Appendix: Slope factor, current scale and absence of oscillations from two time constants

Cell and conventions

A matched subthreshold cell has storage-node voltages V1 and V2, each node with capacitance C to fixed potentials. The supply V_DD and the temperature T are constant, and the access transistors carry no current. Currents I1 and I2 count as positive when they leave their node:

C dV1/dt = −I1(V1,V2),  C dV2/dt = −I2(V1,V2).

With v_T = kT/q, where q is the elementary charge, the n- and p-transistors share a current prefactor I0 and a slope factor n:

I1 = I0 exp[V2/(n v_T)] [1 − exp(−V1/v_T)] − I0 exp[(V_DD − V2)/(n v_T)] [1 − exp(−(V_DD − V1)/v_T)].

I2 follows by exchanging V1 and V2.

Problem

The point V1 = V2 = V_DD/2 is an equilibrium. Near it, the sum of the two small voltage deviations decays as exp(−t/τc), and their difference grows as exp(t/τd). The following readings are made up for this exercise, with times rounded to tenths of a nanosecond:

T = 300 K, V_DD = 120 mV
τc = 33.2 ns, τd = 45.1 ns

Each time has a standard uncertainty of 0.2 ns, rounding included, and the two errors are independent. T and V_DD are taken as exact, as is an assumed capacitance C = 1 fF. Find n and I0 with their uncertainties, and decide whether the cell can oscillate.

Inference of the parameters

Let u = V_DD/(2v_T). At the equilibrium, the output conductance g = ∂I1/∂V1 and the transconductance g_m = ∂I1/∂V2 are

g = (2I0/v_T) exp(u/n − u),
g_m = [2I0/(n v_T)] exp(u/n) [1 − exp(−u)].

Adding and subtracting the linearised node equations gives

1/τc = (g_m + g)/C,  1/τd = (g_m − g)/C.

Hence g_m/g = (τd + τc)/(τd − τc). The conductance formulas give g_m/g = (e^u − 1)/n, so

n = (e^u − 1)(τd − τc)/(τd + τc).

The difference of the rates, Γ = 1/τc − 1/τd = 2g/C, then fixes the current:

I0 = (C v_T Γ/4) exp[u(1 − 1/n)].

Here v_T = 25.9 mV and u = 2.32. The results are n = 1.40 and I0 = 99.2 pA. Both belong to the model, and I0 is proportional to the assumed C.

Propagation of errors

To first order, with K = 2τcτd/(τd² − τc²),

δn/n = K(δτd/τd − δτc/τc).

The current inherits errors directly through Γ and indirectly through n:

δI0/I0 = −a δτc/τc + b δτd/τd,
a = τd/(τd − τc) + uK/n,
b = τc/(τd − τc) + uK/n.

The data give K = 3.21, a = 9.13 and b = 8.13. Let rc and rd be the relative standard uncertainties of τc and τd. For independent errors,

σ(n)/n = K √(rc² + rd²),
σ(I0)/I0 = √(a²rc² + b²rd²).

Therefore n = 1.40 ± 0.03 and I0 = (99.2 ± 6.5) pA. The two errors are correlated, because both results use the same times. Their correlation coefficient is

ρ = (a rc² + b rd²)/√[(rc² + rd²)(a²rc² + b²rd²)] = 0.999.

Contraction at every voltage

Measure the voltages from midpoint, w1 = V1 − V_DD/2 and w2 = V2 − V_DD/2. Differentiating the currents at arbitrary voltages gives

∂I1/∂V1 = g cosh[(w2/n − w1)/v_T],
∂I2/∂V2 = g cosh[(w1/n − w2)/v_T].

Since cosh is at least 1, the divergence of the flow satisfies

div = −(∂I1/∂V1 + ∂I2/∂V2)/C ≤ −2g/C = −Γ.

The two time constants thus bound the divergence over the whole voltage plane. Their values give

Γ = (0.00795 ± 0.00021) ns⁻¹,

where σ(Γ)² = σ(τc)²/τc⁴ + σ(τd)²/τd⁴. The value exceeds ten times its standard uncertainty.

The bound div ≤ −Γ is illustrated by plotting −div against V1 along three lines through the midpoint, with T = 300 K, V_DD = 120 mV and the inferred n = 1.40 and Γ held fixed. Each curve touches Γ at V1 = V_DD/2 and lies above it everywhere else. The contraction rate rises most steeply along V2 = V_DD − V1 and least along V2 = V1.

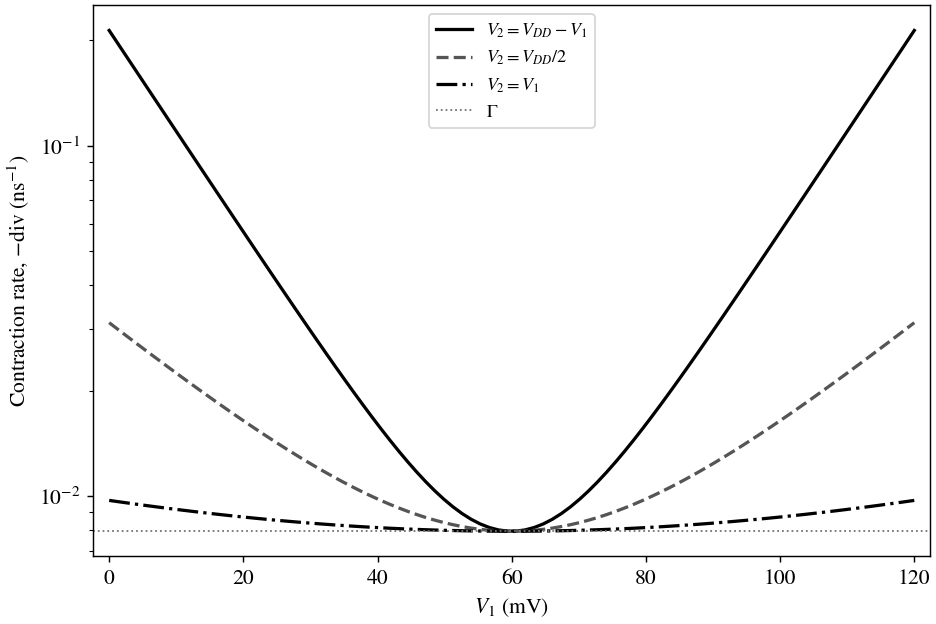

Why the cell settles

Suppose a periodic orbit, or a closed loop of equilibria and connecting orbits, enclosed a region of area S. The flow would map this region onto itself and leave S constant. Liouville's theorem, however, gives dS/dt = ∫ div dV1 dV2 ≤ −ΓS < 0. Neither kind of loop can exist.

At V1 = 0 the current I1 is negative, and at V1 = V_DD it is positive. The same holds for node 2, so trajectories starting in the square 0 ≤ V1, V2 ≤ V_DD stay there.

For each V2, I1 increases strictly with V1 and has one zero, V1 = f(V2), between 0 and V_DD. The implicit function theorem makes f analytic. Equilibria in the square satisfy f(f(V1)) − V1 = 0. This analytic function is positive at V1 = 0, so it has finitely many zeros on the interval.

The Poincaré–Bendixson theorem now leaves three possible limits for a trajectory in the square: an equilibrium, a periodic orbit, or a set containing a closed loop of equilibria and connecting orbits. The last two are excluded. Every trajectory starting in the square therefore settles to an equilibrium, and the cell cannot oscillate at constant bias.